# How strongly does one microwave photon couple to a moving capacitor plate?

An inductor and a capacitor form a resonator whose frequency depends on the capacitance. If one capacitor electrode is a vibrating beam, the frequency depends on the beam's position. The goal is the **vacuum coupling rate** $g_0$: the change in the circuit's angular frequency when the beam is displaced by its own zero-point amplitude.

The result to be derived is

$$g_0=\frac{p\,\omega_c}{2d}\,x_{\rm zpf},\qquad x_{\rm zpf}=\sqrt{\frac{\hbar}{2m_{\rm eff}\Omega}} .$$

Here $p$ is the fraction of the total capacitance that belongs to the moving gap, $d$ is the gap at rest, $\omega_c$ is the circuit frequency at rest, $\Omega$ is the mechanical frequency and $m_{\rm eff}$ is the effective mass. All frequencies are angular unless divided by $2\pi$.

At each **Predict** prompt, stop and write down an answer before reading on.

## 1. Premises and conventions

**The circuit.** An inductance $L$, a fixed stray capacitance $C_s$ and a movable capacitance $C_m(x)$ are connected in parallel. The inductance and the stray capacitance do not depend on the beam's position. There is no resistance, bias voltage or drive.

**The beam.** A conducting beam of length $\ell$ and uniform mass per length $M/\ell$ faces a fixed electrode along its whole length. The facing side has height $w$. The beam moves in one mode, so the gap at position $z$ along the beam is

$$d+x\,u(z).$$

Positive $x$ opens the gap. The mode shape $u$ is normalised to have unit mean:

$$\frac1\ell\int_0^\ell u(z)\,dz=1 .$$

With this choice, $x$ is the displacement averaged along the electrode.

**The field.** The gap is vacuum, and each short section of the beam acts as a parallel-plate capacitor. Fringing fields are left out.

**The approximations.** The circuit energy is kept to first order in $x/d$. The beam is much slower than the circuit, $\Omega\ll\omega_c$. Section 5 shows where this second condition enters.

## 2. How the capacitance responds

Adding the sections of the beam gives

$$C_m(x)=\varepsilon_0 w\int_0^\ell\frac{dz}{d+x\,u(z)} .$$

> **Predict.** The beam bends, so its middle moves further than its ends. Does the first-order change of capacitance depend on the detailed shape $u(z)$?

Expand the integrand:

$$\frac{1}{d+xu}=\frac1d-\frac{xu}{d^2}+O(x^2).$$

The first-order term contains the integral of $u$, which the normalisation sets equal to $\ell$. Therefore

$$C_m(x)=C_m\left(1-\frac{x}{d}\right)+O(x^2),\qquad C_m=\frac{\varepsilon_0 w\ell}{d}.$$

Here $C_m$ without an argument denotes the value at rest. At this order the shape has dropped out, because $x$ was defined as the mean displacement. The shape will return in the effective mass.

Now add the stray capacitance. Let

$$C_0=C_s+C_m,\qquad p=\frac{C_m}{C_0}.$$

The total capacitance is $C(x)=C_0(1-px/d)+O(x^2)$, and its inverse is

$$\frac1{C(x)}=\frac1{C_0}\left(1+\frac{p\,x}{d}\right)+O(x^2).$$

The stray capacitance dilutes the relative change by the factor $p$.

## 3. The energy of circuit and beam

Let $\Phi$ be the node flux, defined so that $\dot\Phi$ is the voltage across all three parallel elements. The electric energy is $C(x)\dot\Phi^2/2$ and the magnetic energy is $\Phi^2/(2L)$.

The velocity of a beam section is $\dot x\,u(z)$, so the kinetic energy is

$$\frac12\,\frac M\ell\int_0^\ell \dot x^2u^2\,dz=\frac12m_{\rm eff}\dot x^2,
\qquad m_{\rm eff}=\frac M\ell\int_0^\ell u^2\,dz .$$

The elastic energy of the mode is $m_{\rm eff}\Omega^2x^2/2$, which defines $\Omega$ as the frequency of the beam without the circuit. The Lagrangian is

$$\mathcal L=\frac{C(x)\dot\Phi^2}{2}-\frac{\Phi^2}{2L}+\frac{m_{\rm eff}\dot x^2}{2}-\frac{m_{\rm eff}\Omega^2x^2}{2}.$$

The momentum conjugate to $\Phi$ is $Q=\partial\mathcal L/\partial\dot\Phi=C(x)\dot\Phi$, the total charge on the capacitors. The momentum conjugate to $x$ is $P=m_{\rm eff}\dot x$. Forming $Q\dot\Phi+P\dot x-\mathcal L$ gives

$$H=\frac{Q^2}{2C(x)}+\frac{\Phi^2}{2L}+\frac{P^2}{2m_{\rm eff}}+\frac{m_{\rm eff}\Omega^2x^2}{2}.$$

> **Predict.** Which way does the charged capacitor push the beam: towards positive or negative $x$?

At fixed charge the electric force is $-\partial H/\partial x$. With the expansion of $1/C(x)$, its value at $x=0$ is

$$F=-\frac{p}{d}\,\frac{Q^2}{2C_0}.$$

It is negative for either sign of the charge, so it closes the gap. The force is quadratic in $Q$, and this is why the coupling will involve photon number.

Inserting the expansion into $H$ separates the interaction from the two free oscillators:

$$H_{\rm int}=\frac{p\,x}{d}\,\frac{Q^2}{2C_0}.$$

## 4. Quantising the two oscillators

At $x=0$ the circuit is a harmonic oscillator with frequency and characteristic impedance

$$\omega_c=\frac1{\sqrt{LC_0}},\qquad Z=\sqrt{\frac L{C_0}} .$$

Impose $[\Phi,Q]=i\hbar$ and write

$$\Phi=\sqrt{\frac{\hbar}{2\omega_cC_0}}\,(a+a^\dagger),\qquad
Q=-i\sqrt{\frac{\hbar\omega_cC_0}{2}}\,(a-a^\dagger),$$

with $[a,a^\dagger]=1$. The prefactors multiply to $\hbar/2$, and $[a+a^\dagger,-i(a-a^\dagger)]=2i$. The required commutator follows.

For the beam, $[x,P]=i\hbar$ and

$$x=x_{\rm zpf}(b+b^\dagger),\qquad x_{\rm zpf}=\sqrt{\frac{\hbar}{2m_{\rm eff}\Omega}} .$$

In the beam's ground state $\langle x^2\rangle=x_{\rm zpf}^2$, because $\langle(b+b^\dagger)^2\rangle=1$. Thus $x_{\rm zpf}$ is the root-mean-square zero-point displacement.

> **Predict.** Adding one photon raises the circuit energy by $\hbar\omega_c$. How much of this increase appears in the electric energy $Q^2/(2C_0)$?

Square the charge operator, keeping the order of the factors:

$$Q^2=\frac{\hbar\omega_cC_0}{2}\left(aa^\dagger+a^\dagger a-a^2-a^{\dagger2}\right).$$

Since $aa^\dagger=a^\dagger a+1$,

$$\frac{Q^2}{2C_0}=\frac{\hbar\omega_c}{4}\left(2a^\dagger a+1-a^2-a^{\dagger2}\right).$$

In a state with $n$ photons the expectation value is $\hbar\omega_c(n+\tfrac12)/2$. One extra photon therefore adds $\hbar\omega_c/2$, half of its energy. The other half is magnetic. This is the origin of the factor 2 in the denominator of $g_0$.

Substitution into $H_{\rm int}$ gives

$$H_{\rm int}=\hbar g_0(b+b^\dagger)\left[a^\dagger a+\frac12-\frac12\left(a^2+a^{\dagger2}\right)\right],$$

$$\boxed{\,g_0=\frac{p\,\omega_c}{2d}\,x_{\rm zpf}\,}$$

The sign is positive because positive $x$ opens the gap. If positive $x$ closed it, the coefficient would change sign and keep its magnitude.

## 5. What happens to the other terms?

The bracket contains more than the photon number. Each remaining term needs a reason for its treatment.

**The terms that change the photon number by two.** In the interaction picture, $a$ acquires the factor $e^{-i\omega_ct}$ and $b$ the factor $e^{-i\Omega t}$. Products such as $a^2b$ and $a^2b^\dagger$ then oscillate at $\nu=2\omega_c\pm\Omega$.

> **Predict.** A term oscillating at frequency $\nu$ is integrated over time. Does the transition amplitude it produces grow without limit?

The required integral is

$$\left|\int_0^te^{i\nu t'}dt'\right|=\frac{2|\sin(\nu t/2)|}{\nu}\le\frac2\nu .$$

The two-photon terms carry the coefficient $g_0/2$. With a matrix element $\mathcal M$ of the ladder operators, their first-order amplitude is at most $g_0\mathcal M/\nu$. The photon-number term carries $g_0$ and oscillates at $\Omega$, so its corresponding bound is $2g_0\mathcal M/\Omega$. For equal matrix elements the ratio of the bounds is at most

$$r=\frac{\Omega}{2(2\omega_c-\Omega)} .$$

The premise $\Omega\ll\omega_c$ makes this ratio small. On this basis the two-photon terms are dropped, which is the rotating-wave approximation.

**The constant one half.** This term is a steady push from the vacuum fluctuations of the charge. For $n$ photons, the part of the energy that depends on position is

$$\frac{m_{\rm eff}\Omega^2x^2}{2}+\hbar g_0\left(n+\frac12\right)\frac{x}{x_{\rm zpf}} .$$

Setting its derivative to zero and using $\hbar/(m_{\rm eff}\Omega)=2x_{\rm zpf}^2$ gives the equilibrium position

$$x_n=-(2n+1)\frac{g_0}{\Omega}\,x_{\rm zpf}.$$

The vacuum part is $x_0=-(g_0/\Omega)x_{\rm zpf}$. Measure the position from $x_0$ by setting $b=b'-g_0/(2\Omega)$. The linear term from $\hbar\Omega b^\dagger b$ cancels the push, and what remains is, up to a constant,

$$H=\hbar\left(\omega_c-\frac{g_0^2}{\Omega}\right)a^\dagger a+\hbar\Omega\,b'^\dagger b'+\hbar g_0\,a^\dagger a\,(b'+b'^\dagger).$$

The vacuum push shifts the circuit frequency and leaves the coefficient $g_0$ of the interaction unchanged.

## 6. Check the result with a frozen beam

The same coefficient can be found without expanding $Q^2$ in ladder operators. Hold the beam at a fixed $x$. The circuit is then an ordinary oscillator with frequency $\omega_c(x)=1/\sqrt{LC(x)}$.

> **Predict.** Opening the gap lowers the capacitance. Does the circuit frequency rise or fall, and what power of the capacitance sets the numerical factor?

The chain rule gives

$$\frac{d\omega_c}{dx}=-\frac{\omega_c}{2C}\frac{dC}{dx}.$$

At $x=0$, $dC/dx=-C_m/d$, so

$$G\equiv\left.\frac{d\omega_c}{dx}\right|_0=\frac{\omega_c}{2C_0}\frac{C_m}{d}=\frac{p\,\omega_c}{2d}.$$

The frequency rises, and the inverse square root supplies the factor one half. Multiplication by $x_{\rm zpf}$ returns $g_0=Gx_{\rm zpf}$.

The force gives a third reading. One photon adds $\hbar\omega_c/2$ of electric energy, and the expression for $F$ in Section 3 turns this into an added force of magnitude

$$F_1=\frac{p\,\hbar\omega_c}{2d}=\hbar G .$$

Thus $\hbar g_0=F_1x_{\rm zpf}$: the coupling energy is the force of one photon times the zero-point displacement.

## 7. Which mass belongs in the formula?

For a bending beam, the displacement coordinate and the effective mass must be chosen together. Take the mode shape

$$u(z)=\frac\pi2\sin\frac{\pi z}{\ell}.$$

The mean of the sine over the beam is $2/\pi$, so $u$ has unit mean. The mean of $\sin^2$ is $1/2$, which gives

$$m_{\rm eff}=M\,\frac{\pi^2}{4}\,\frac12=\frac{\pi^2}{8}M .$$

> **Predict.** Suppose you describe the same motion by the midpoint displacement $X$. The associated mass is then different. Does $g_0$ change?

At the midpoint $u=\pi/2$, so $X=\pi x/2$. Equating kinetic energies,

$$m_X\dot X^2=m_{\rm eff}\dot x^2\quad\Rightarrow\quad m_X=\frac{4}{\pi^2}m_{\rm eff}=\frac M2 .$$

The zero-point amplitude scales as the inverse square root of mass, so $X_{\rm zpf}=\pi x_{\rm zpf}/2$. The frequency slope scales the other way:

$$\frac{d\omega_c}{dX}=\frac{2}{\pi}\,\frac{d\omega_c}{dx}.$$

The factors cancel in the product, and $g_0$ stays the same. Combining the mass $M/2$ with the slope $p\omega_c/(2d)$ would mix two coordinates and overestimate $g_0$ by the factor $\pi/2$.

## 8. What stray capacitance and impedance do

Since $\omega_cZ=1/C_0$, the participation can be written $p=C_m\omega_cZ$. The coupling becomes

$$g_0=\frac{C_m\,\omega_c^2\,Z}{2d}\,x_{\rm zpf}.$$

For a given beam, gap and circuit frequency, the coupling is proportional to the circuit impedance.

> **Predict.** Extra stray capacitance doubles $C_0$ while the inductor and the beam stay the same. By what factor does $g_0$ fall?

The participation is halved, and the circuit frequency falls by $\sqrt2$. Hence $g_0$ is multiplied by $2^{-3/2}$. If the inductance is also halved to restore $\omega_c$, the factor is $1/2$, and the impedance has been halved too.

The gap enters both directly and through $C_m$. Keep $L$, $C_s$, the beam's dimensions and its mechanical parameters fixed. Then $C_m\propto1/d$, $d\ln C_0/d\ln d=-p$, and $g_0\propto C_mC_0^{-3/2}/d$. Therefore

$$\frac{d\ln g_0}{d\ln d}=-2+\frac{3p}{2}.$$

In the limit of large stray capacitance, $p\to0$ and $g_0$ varies as $1/d^2$.

## 9. Numerical illustration: an aluminium nanobeam

Consider a model of an aluminium nanobeam connected to a high-impedance spiral inductor. All input values below are assumed, including the beam mass and frequency, so the results belong to this model. The mode shape is the sine of Section 7.

| Assumed parameter | Value |
|---|---|
| Gap at rest, $d$ | 60 nm |
| Beam and electrode length, $\ell$ | 12 µm |
| Height of facing side, $w$ | 200 nm |
| Beam mass, $M$ | 1.2 × 10⁻¹⁵ kg |
| Mechanical frequency, $\Omega/2\pi$ | 4 MHz |
| Stray capacitance, $C_s$ | 5 fF |
| Inductance, $L$ | 100 nH |

> **Predict.** The stray capacitance far exceeds that of the moving gap. Which factor in $g_0=p\omega_cx_{\rm zpf}/(2d)$ records this most directly?

**Step 1: participation.** The moving capacitance is $C_m=\varepsilon_0w\ell/d=$ 0.354 fF. Division by $C_s+C_m$ gives $p=$ 0.0661. This is the factor that records the dilution.

**Step 2: circuit.** The total capacitance and the inductance give $\omega_c/2\pi=$ 6.88 GHz and $Z=$ 4320 Ω.

**Step 3: beam.** The effective mass is $m_{\rm eff}=\pi^2M/8=$ 1.48 × 10⁻¹⁵ kg. The zero-point displacement is $x_{\rm zpf}=$ 3.76 × 10⁻¹⁴ m, which is 6.27 × 10⁻⁷ of the gap.

**Step 4: frequency slope.** The circuit frequency changes by $G/2\pi=$ 3.79 MHz per nanometre of mean beam displacement, evaluated at rest.

**Step 5: rotating-wave condition.** The ratio of amplitude bounds from Section 5 is $r=$ 1.45 × 10⁻⁴, consistent with the premise of a slow beam.

**Step 6: coupling.** Multiplying the slope by the zero-point displacement gives

$$\frac{g_0}{2\pi}=\frac{1}{2\pi}\,\frac{p\,\omega_c}{2d}\,x_{\rm zpf},$$

which is **143 Hz** for this model nanobeam.

The full coupling drops increasingly below the $1/d^2$ line as the gap narrows, because the moving capacitance then makes up a larger part of the total. The curves show $g_0/2\pi$ against the gap at rest, from the full formula and from its limit with $C_0$ replaced by $C_s$. The stray capacitance is held at 5 fF and the inductance at 100 nH, with the beam's dimensions, mass and mechanical frequency as in the table.

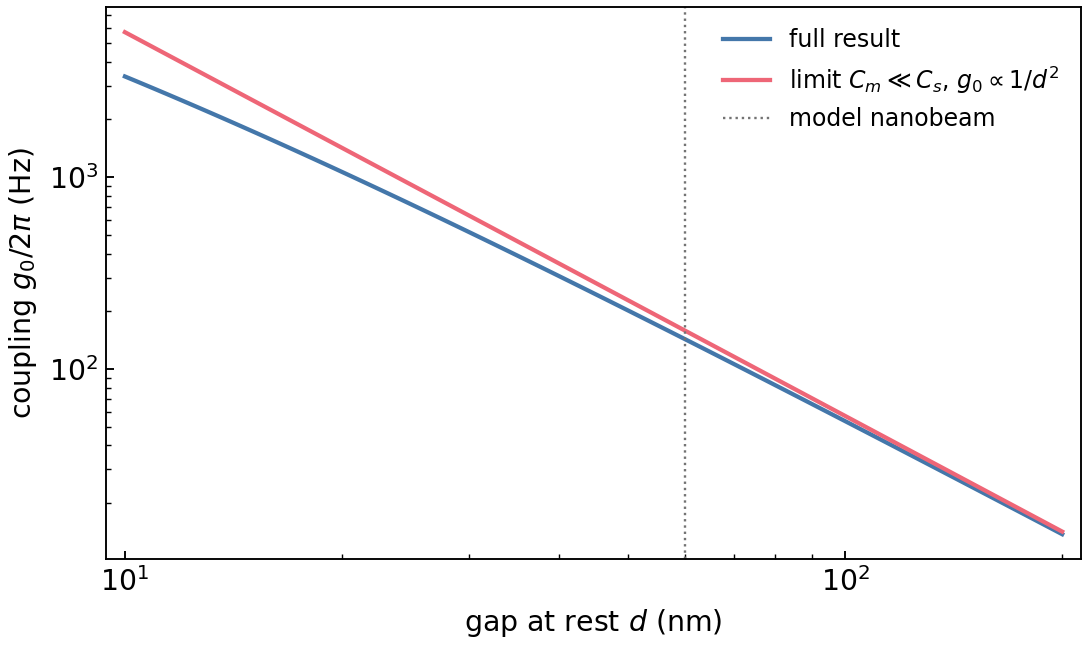

